# Steady terrace ratio on Si(001): the correction from desorption

## 1. Model and conventions

- A vicinal (001) surface descends towards $+x$ by straight steps one monolayer high. Step types A and B alternate, and so do terrace types 1 and 2.
- Terrace 1 has A as its ascending step (on its side of smaller $x$) and B as its descending step. Terrace 2 has B as its ascending step and A as its descending step.
- The pattern is periodic, with widths $L_1$, $L_2$ and fixed period $P=L_1+L_2$. The terrace ratio is $R=L_1/L_2$. Pairing means a change of $L_1$ at fixed $P$, and stability refers to this mode.
- SiH₂Cl₂ supplies silicon adatoms at a rate $F$ per site, the same on both terraces. The chlorine coverage is uniform and constant. Its effect is contained in $F$ and in the rate coefficients.
- The adatom coverage $n$, counted per site, is small and follows the widths without delay (quasi-static growth).
- Diffusion is fast, so $n$ has a single value $n_i$ on terrace $i$. Section 7 derives the error of this premise.
- The steps do not interact, adatoms do not cross them without being incorporated, and both types have the same equilibrium coverage $n_{\rm eq}$.

The net currents from terrace $i$ into its ascending ($u$) and descending ($d$) steps are taken to be linear:

$$J_i^u=k_i^u\,(n_i-n_{\rm eq}),\qquad J_i^d=k_i^d\,(n_i-n_{\rm eq}).\tag{1}$$

The attachment coefficients $k$ are velocities. Since coverage is counted per site, each $J$ is a contribution to a step velocity. Define

$$K_i=k_i^u+k_i^d,\qquad \Delta_i=k_i^u-k_i^d,\qquad f_i=\frac{k_i^u}{K_i},\qquad b_i=2f_i-1=\frac{\Delta_i}{K_i}.$$

Thus $f_i$ is the fraction of the current leaving terrace $i$ through its edges that goes to the ascending step. The bias $b_i$ is taken to be nonzero on both terraces.

Each step is fed from two sides: $v_A=J_1^u+J_2^d$ and $v_B=J_2^u+J_1^d$. Terrace 1 lies between A behind and B ahead, so

$$\frac{dL_1}{dt}=v_B-v_A=(J_2^u-J_2^d)-(J_1^u-J_1^d).\tag{2}$$

Equations (1) and (2) hold with or without desorption.

## 2. Where "no desorption" enters

The assumption enters at one place, the adatom balance of a terrace. If every adatom supplied reaches a step,

$$FL_i=J_i^u+J_i^d .\tag{3}$$

Then $J_i^u=f_iFL_i$ and $J_i^d=(1-f_i)FL_i$, and (2) becomes

$$\frac{dL_1}{dt}=F\,(b_2L_2-b_1L_1).$$

The steady state, marked by the index 0, is

$$R_0=\frac{b_2}{b_1}=\frac{2f_2-1}{2f_1-1},\qquad L_1^0=\frac{b_2P}{b_1+b_2},\qquad L_2^0=\frac{b_1P}{b_1+b_2}.\tag{4}$$

- Positive widths need $b_1$ and $b_2$ of equal sign.
- A displacement of $L_1$ decays at the rate $F(b_1+b_2)=2F(f_1+f_2-1)$. The state is stable against pairing if $f_1+f_2>1$.
- Both conditions together require $f_1>1/2$ and $f_2>1/2$.

By (3), the total current from a terrace does not depend on $K_i$. A terrace with slow steps builds up a higher coverage and delivers the same current. This is why (4) contains the fractions $f_i$ and not the absolute rates.

A loss that merely lowers $F$, such as blocking of adsorption sites by chlorine, cancels from (4). A loss proportional to $n_i$ does not cancel, because it acts more strongly on the terrace with the higher coverage.

## 3. The balance with desorption

Let chlorine remove adatoms as volatile SiCl₂. At fixed chlorine coverage the removal is taken to be of first order in $n$, with a lifetime $\tau$ common to both terraces. Equation (3) is replaced by

$$FL_i=J_i^u+J_i^d+\frac{n_iL_i}{\tau}.\tag{5}$$

Insert (1) and solve for the excess coverage:

$$n_i-n_{\rm eq}=\frac{F_eL_i}{K_i+L_i/\tau},\qquad F_e=F-\frac{n_{\rm eq}}{\tau}.$$

Here $F_e$ is the net supply, positive in growth and negative in etching. The currents are

$$J_i^u=f_i\,c_iF_eL_i,\qquad J_i^d=(1-f_i)\,c_iF_eL_i,\qquad c_i=\frac{1}{1+L_i/\lambda_i},\qquad \lambda_i=K_i\tau .\tag{6}$$

The split between the two steps is still $f_i$ to $1-f_i$. The new element is the captured fraction $c_i$, which falls as the terrace widens. The quantity $L_i/\lambda_i$ is the mean time to capture by a step, $L_i/K_i$, divided by the lifetime.

Equation (2) now reads

$$\frac{dL_1}{dt}=F_e\,[\,g_2(L_2)-g_1(L_1)\,],\qquad g_i(L)=\frac{b_iL}{1+L/\lambda_i}.\tag{7}$$

For $F_e\neq0$ the steady state has $g_1=g_2$, that is

$$R=R_0\,\frac{1+L_1/\lambda_1}{1+L_2/\lambda_2}.\tag{8}$$

The supply cancels again. The period $P$ and the absolute rates now remain.

## 4. First correction and its remainder

**First order.** The small parameters are $\epsilon_i=L_i^0/\lambda_i$. To first order in them, the widths on the right of (8) may be replaced by those of (4):

$$R\simeq R_0\,(1+\eta),\qquad \eta=\epsilon_1-\epsilon_2=\frac{P}{\tau}\,\frac{b_1b_2}{b_1+b_2}\left(\frac1{\Delta_1}-\frac1{\Delta_2}\right).\tag{9}$$

The last form uses $b_i\lambda_i=\Delta_i\tau$ and $b_1L_1^0=b_2L_2^0=Pb_1b_2/(b_1+b_2)$.

- The terrace with the smaller $|\Delta_i|$ widens. It loses the larger share of its supply and needs more area to restore $g_1=g_2$.
- The correction is proportional to $P/\tau$. Halving the step density doubles it.
- Multiplying all four attachment coefficients by a common factor leaves $R_0$ unchanged and divides $\eta$ by that factor.

**All orders.** Take the reciprocal of $g_1=g_2$:

$$\frac{1}{b_2L_2}-\frac{1}{b_1L_1}=\frac1\tau\left(\frac1{\Delta_1}-\frac1{\Delta_2}\right).$$

Put $L_1=PR/(1+R)$ and $L_2=P/(1+R)$, and multiply by $b_2PR$:

$$(1+R)(R-R_0)=\eta\,(1+R_0)\,R .\tag{10}$$

Desorption therefore enters the ratio through the single number $\eta$, whatever its size. The two roots of this quadratic have the product $-R_0$. For $R_0>0$ one of them is positive:

$$R=\beta+\sqrt{\beta^2+R_0},\qquad \beta=\tfrac12\,[\,R_0-1+\eta\,(1+R_0)\,].\tag{11}$$

If $\Delta_1=\Delta_2$, then $\eta=0$ and $R=R_0$ for every lifetime. Expansion of (11) gives the next term:

$$\frac{R}{R_0}=1+\eta+\frac{\eta^2}{1+R_0}+O(\eta^3).\tag{12}$$

**Bound.** Equation (10) can be rewritten as $R/R_0-1=\eta\,L_1/L_1^0$. For $\eta>0$ terrace 1 has widened, so $L_1^0<L_1<P$. With $P/L_1^0=1+1/R_0$,

$$\eta<\frac{R}{R_0}-1<\eta\left(1+\frac1{R_0}\right).\tag{13}$$

For positive $\eta$ the first correction underestimates the shift, by less than $\eta/R_0$.

## 5. Existence, stability and growth rate

**Existence.** Each $g_i$ vanishes at $L=0$, has the sign of $b_i$, and is monotonic, with slope $b_ic_i^2$. As $L_1$ runs from 0 to $P$, the bracket in (7) runs from $g_2(P)$ to $-g_1(P)$.

- For biases of equal sign the bracket is monotonic and changes sign, so there is one steady state.
- For biases of opposite sign it has no zero. One terrace shrinks until the steps meet in pairs.

The existence condition of Section 2 is unchanged.

**Stability.** Linearising (7) at fixed $P$ shows that a displacement varies as $e^{-\Gamma t}$, with

$$\Gamma=F_e\,(b_1c_1^2+b_2c_2^2).\tag{14}$$

Since the two biases have equal sign, the state is stable if $F_e\,(f_1+f_2-1)>0$. In growth the criterion $f_1+f_2>1$ survives. In etching the steady ratio is still (11), but its stability is reversed.

Compare with $\Gamma_0=F_e(b_1+b_2)$, the rate for complete capture at the same net supply. To first order,

$$\frac{\Gamma}{\Gamma_0}\simeq1-2\,\frac{b_1\epsilon_1+b_2\epsilon_2}{b_1+b_2}.$$

**Growth rate.** In monolayers per unit time the growth rate is $(v_A+v_B)/P=F_e(1-w)$. The lost fraction of the net supply is

$$w=1-\frac{c_1L_1+c_2L_2}{P},\qquad\text{to first order}\quad w^{(1)}=\frac{L_1^0\epsilon_1+L_2^0\epsilon_2}{P}.\tag{15}$$

Both $\epsilon_i$ are positive, so $-\epsilon_2<\eta<\epsilon_1$ and $\epsilon_i<w^{(1)}P/L_i^0$. Hence

$$-(1+R_0)\,w^{(1)}<\eta<\left(1+\frac1{R_0}\right)w^{(1)} .$$

Given $R_0$, the first-order loss $w^{(1)}$ thus limits the first correction to the ratio.

## 6. Size on a chlorine-covered surface with strongly unequal attachment

All parameters here are assumed, and the results belong to the model.

- The period is $P$ = 40 nm.
- Step A takes adatoms from the terrace below it with $k$ = 0.1 mm/s.
- Step B is faster than A, from either side, by a factor $\rho$ = 5.
- Each step takes adatoms from above more slowly than from below, by a factor $\sigma$ = 10.
- The lifetime against removal as SiCl₂ is $\tau$ = 1 ms, and $F_e>0$.

Then $k_1^u=k$, $k_1^d=\rho k/\sigma$, $k_2^u=\rho k$ and $k_2^d=k/\sigma$, which gives

$$b_1=\frac{\sigma-\rho}{\sigma+\rho},\qquad b_2=\frac{\rho\sigma-1}{\rho\sigma+1}.$$

With $\rho$ and $\sigma$ above 1, a steady state requires $\sigma>\rho$: the contrast between the two sides of a step must exceed that between the step types. The assumed values meet this condition, and the state is stable.

| Quantity | Terrace 1 | Terrace 2 |
|---|---|---|
| $f_i$ | 0.667 | 0.980 |
| $b_i$ | 0.333 | 0.961 |
| $\Delta_i$ (mm/s) | 0.0500 | 0.490 |
| $\lambda_i$ (nm) | 150 | 510 |
| $L_i^0$ (nm) | 29.7 | 10.3 |
| $\epsilon_i$ | 0.198 | 0.0202 |

Terrace 1 is the wider one and also has the smaller $K_i$. Its loss parameter exceeds that of terrace 2 by the factor $\Delta_2/\Delta_1$ = 9.8, so the two losses are far from cancelling in (9).

- Without desorption, $R_0$ = 2.88.
- The first correction is $\eta$ = 0.178, which raises the ratio to 3.39.
- The second-order term of (12) is $\eta^2/(1+R_0)$ = 0.0081.
- The full root (11) is $R$ = 3.42, a rise of 18.5 %. Terrace 1 widens by 1.25 nm, and terrace 2 narrows from 10.3 nm to 9.06 nm.
- The lost fraction is $w$ = 0.136, and the restoring rate is 0.894 of $\Gamma_0$.

Two further assumed lifetimes, with the other parameters fixed, show the trend:

| $\tau$ (ms) | $\eta$ | $R_0(1+\eta)$ | $R$ from (11) | $w$ | $\Gamma/\Gamma_0$ |
|---|---|---|---|---|---|
| 10 | 0.0178 | 2.93 | 2.93 | 0.0150 | 0.987 |
| 1 | 0.178 | 3.39 | 3.42 | 0.136 | 0.894 |
| 0.1 | 1.78 | 8.01 | 9.10 | 0.643 | 0.662 |

All three rows obey (13). The first correction falls below 1 % for lifetimes above 17.8 ms.

Down to what lifetime does the first correction describe the ratio? The figure shows the full root (11) against $\tau$, between the first correction $R_0(1+\eta)$ and the upper bound from (13), for $P$ = 40 nm, $k$ = 0.1 mm/s, $\rho$ = 5 and $\sigma$ = 10. As the lifetime shortens, the ratio rises from $R_0$ = 2.88, and the first correction follows it closely down to about 1 ms but falls short of it by 12 % at 0.1 ms.

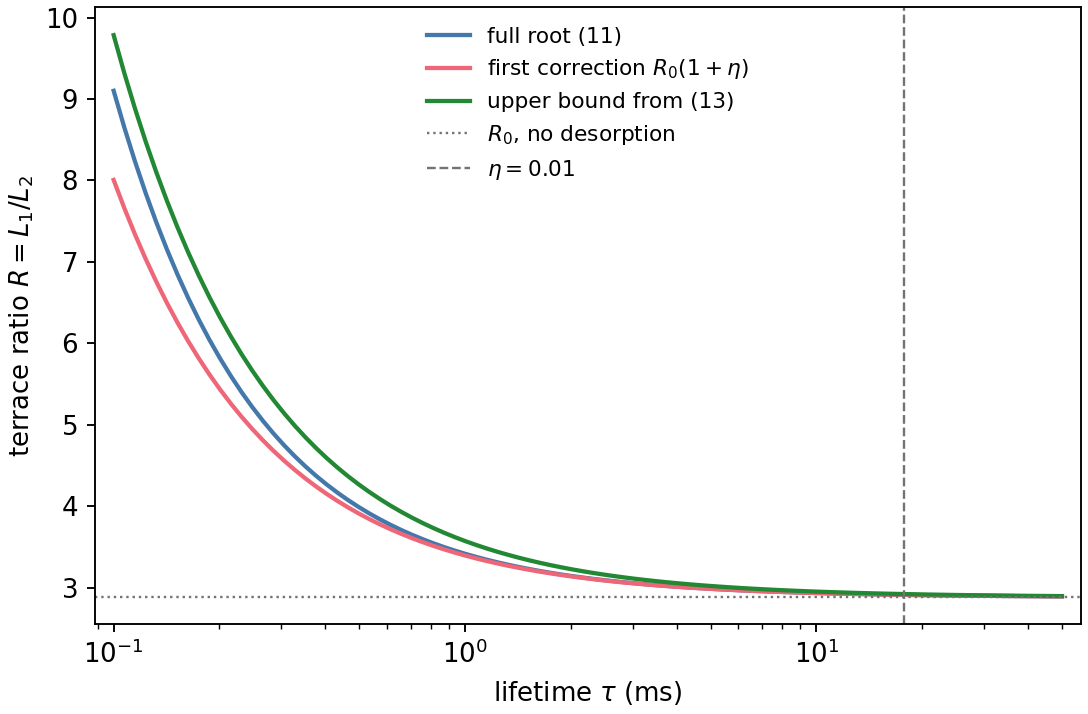

**One-sided limit.** For $\sigma\to\infty$ both $f_i$ tend to 1, and (4) predicts equal terraces whatever the value of $\rho$. Equations (9) and (11) give instead

$$\eta=\frac{P}{2k\tau}\left(1-\frac1\rho\right),\qquad R=\eta+\sqrt{1+\eta^2}.$$

At $\tau$ = 1 ms this is $R$ = 1.17. In this limit the whole inequality of the widths is due to desorption.

## 7. Error of the fast-diffusion premise

Give the adatoms a finite diffusion coefficient $D$ across the terrace, and drop the terrace index. With the ascending step at $x=0$, the excess coverage $m=n-n_{\rm eq}$ obeys

$$Dm''-\frac m\tau+F_e=0,\qquad Dm'(0)=k^um(0),\qquad -Dm'(L)=k^dm(L).$$

The solution is $m=F_e\tau+C_1\cosh(x/x_s)+C_2\sinh(x/x_s)$, with $x_s=\sqrt{D\tau}$. The two boundary conditions fix $C_1$ and $C_2$. The difference of the edge currents is then $k^um(0)-k^dm(L)=F_e\,g(L)$, where

$$g(L)=\frac{\Delta}{\dfrac{k^uk^d}{D}+\dfrac1\tau+\dfrac{K}{x_s}\coth\dfrac{L}{x_s}}.\tag{16}$$

For $D\to\infty$ this reduces to the $g_i$ of (7). For $L\ll x_s$, use $\coth z\simeq1/z+z/3$. The denominator becomes

$$\frac KL+\frac{1+\mu}{\tau},\qquad \mu=\frac{k^uk^d\tau}{D}+\frac{KL}{3D}.$$

The term $K/L$ alone gives (4), and $1/\tau$ gives the desorption correction. So $\mu$ measures the effect of finite diffusion relative to that of desorption, and (9) is the leading correction when $\mu\ll1$ on both terraces and the two losses do not nearly cancel.

Take an assumed $D$ = 10⁻⁶ cm²/s on both terraces and $\tau$ = 1 ms. Then $x_s$ = 316 nm, and $\mu$ is 0.065 on terrace 1 and 0.065 on terrace 2. Solving $g_1=g_2$ with (16) gives $R$ = 3.45, against 3.42 from (11) and 2.88 from (4). For these values finite diffusion adds less than a tenth of the shift caused by desorption.